**Flare of a dark disk: comments on the weak-scattering step**

The result under comment is, for a disk of radius $R$ in an unbounded bright field,
$$F_1=\left(\frac{4\pi}{\lambda}\right)^2\frac{2\pi K}{n-2}\left(\frac{R}{\lambda z}\right)^{2-n}.$$

**On the conventions.** Flare is intensity divided by the bright-field level. The mirror's height PSD is $K/f^n$ per unit area of the frequency plane, with $f$ in cycles per length. Incidence is near normal, so a height $h$ gives the phase $4\pi h/\lambda$. The length $z$ is defined by the image displacement $\lambda z f$ that frequency $f$ causes. Object points add incoherently, no light is absorbed, and the pupil is taken as unbounded. The flare at the disk centre is then the fraction of light displaced by more than $R$, that is, scattered beyond $f_0=R/(\lambda z)$.

**On "weak scattering".** Let the heights have Gaussian, stationary, isotropic increments. The mean scattered distribution is the Fourier transform of $e^{-D(\rho)/2}$, where, with $S=(4\pi/\lambda)^2K/f^n$,
$$\frac{D(\rho)}{2}=\int S(f)\,[1-\cos(2\pi\mathbf f\cdot\boldsymbol\rho)]\,d^2f .$$
The assumption enters when $e^{-D/2}$ is replaced by $1-D/2$. Away from $f=0$ the transform is then $S(f)$, and integrating $S$ over $f>f_0$ gives $F_1$.

**On keeping the exponential.** Put $s=n-2$ and take $0<s<1$. With $x=2\pi f_0\rho$, the angular and radial integrals give
$$\frac D2=\beta x^s,\qquad \beta=F_1\,2^{-s}\,\frac{\Gamma(1-s/2)}{\Gamma(1+s/2)} .$$
The light inside $f_0$ is $\int_0^\infty J_1(x)e^{-\beta x^s}dx$. Since $\int_0^\infty J_1\,dx=1$,
$$F=\int_0^\infty J_1(x)\left(1-e^{-\beta x^s}\right)dx .$$

**On expanding safely.** Term by term, this integral meets growing powers of $x$. Write $J_1=\mathrm{Re}\,H_1^{(1)}$ and turn the path to $x=iy$, where $H_1^{(1)}(iy)=-(2/\pi)K_1(y)$, with $K_1$ the modified Bessel function:
$$F=\frac2\pi\int_0^\infty K_1(y)\,e^{-\beta y^s\cos(\pi s/2)}\sin\!\left[\beta y^s\sin(\pi s/2)\right]dy .$$
Now each power of $\beta$ has a convergent coefficient, from
$$\int_0^\infty K_1(y)\,y^\mu dy=2^{\mu-1}\,\Gamma(\mu/2)\,\Gamma(1+\mu/2),\qquad \mu>0.$$
The first power returns $F_1$. The second, $-\tfrac12\beta^2y^{2s}\sin(\pi s)$, gives
$$F=F_1-\frac{g}{2}F_1^2+O(F_1^3),\qquad g=\frac{\Gamma(1-s/2)^2\,\Gamma(1+s)}{\Gamma(1+s/2)^2\,\Gamma(1-s)} .$$
All four gamma functions are positive for $0<s<1$, so the correction lowers the flare.

**On its size for a dark pad.** Take a circular pad of diameter 2 µm at $\lambda=$ 13.5 nm. The model mirror has assumed values $z=$ 0.5 m, $n=$ 2.5 and $K=q f_r^{\,n-2}$, with $q=$ 0.002 nm² and $f_r=$ 1 mm⁻¹. Here $s=1/2$. With
$$e^{-\beta\sqrt x}=\frac{2}{\sqrt\pi}\int_0^\infty e^{-w^2-\beta^2x/(4w^2)}dw,\qquad \int_0^\infty J_1(x)\,e^{-px}dx=1-\frac{p}{\sqrt{1+p^2}},$$
the full integral becomes
$$F=\frac{2}{\sqrt\pi}\int_0^\infty\frac{e^{-w^2}}{\sqrt{1+(2w/\beta)^4}}\,dw .$$

| Quantity | Value |
|---|---|
| $f_0$ | 0.148 mm⁻¹ |
| $F_1$ | 5.66 % |
| $g$ | 0.914 |
| Correction $-gF_1^2/2$ | −0.146 % of the bright level |
| $F_1-gF_1^2/2$ | 5.511 % |
| $F$ from the full integral | 5.513 % |

Relative to $F_1$, the correction is −2.59 %. This is the model mirror's value; at fixed $n$ the relative correction scales in proportion to $F_1$, hence to $K$.

The plot below shows the flare from the full integral, with $F_1$ itself and the two-term expansion, as $F_1$ varies at fixed $n=$ 2.5; the vertical line marks the dark pad. The full flare falls increasingly below $F_1$ as scattering grows. The two-term expansion follows it closely at the pad's value but drops visibly too low at the strong-scattering end.

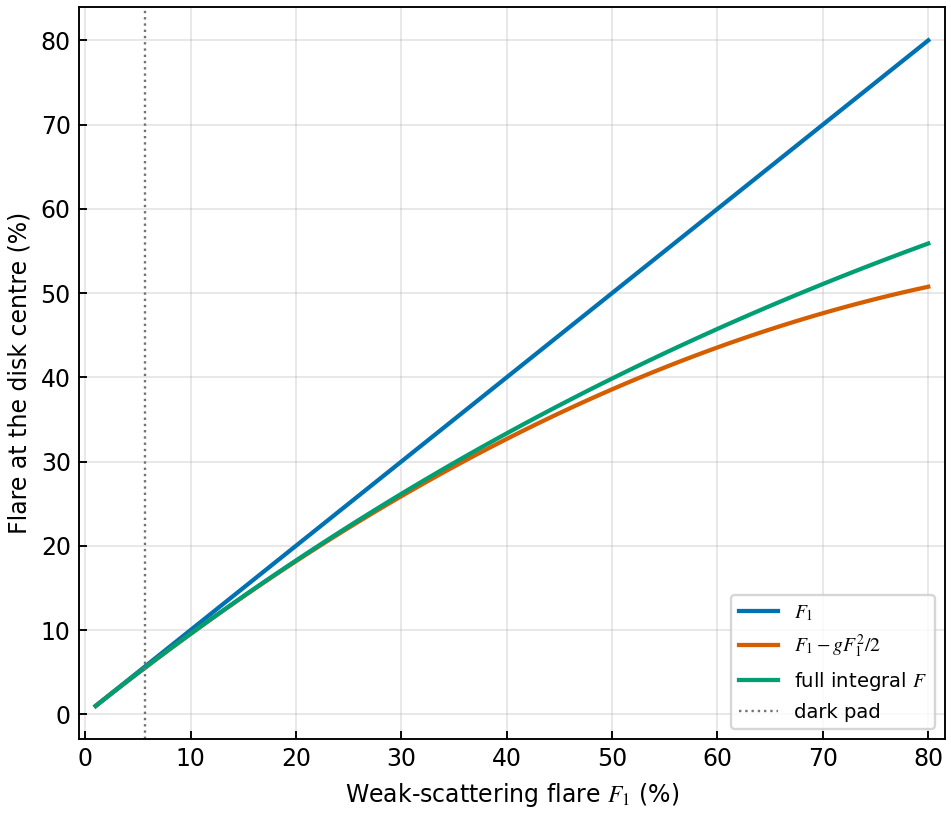

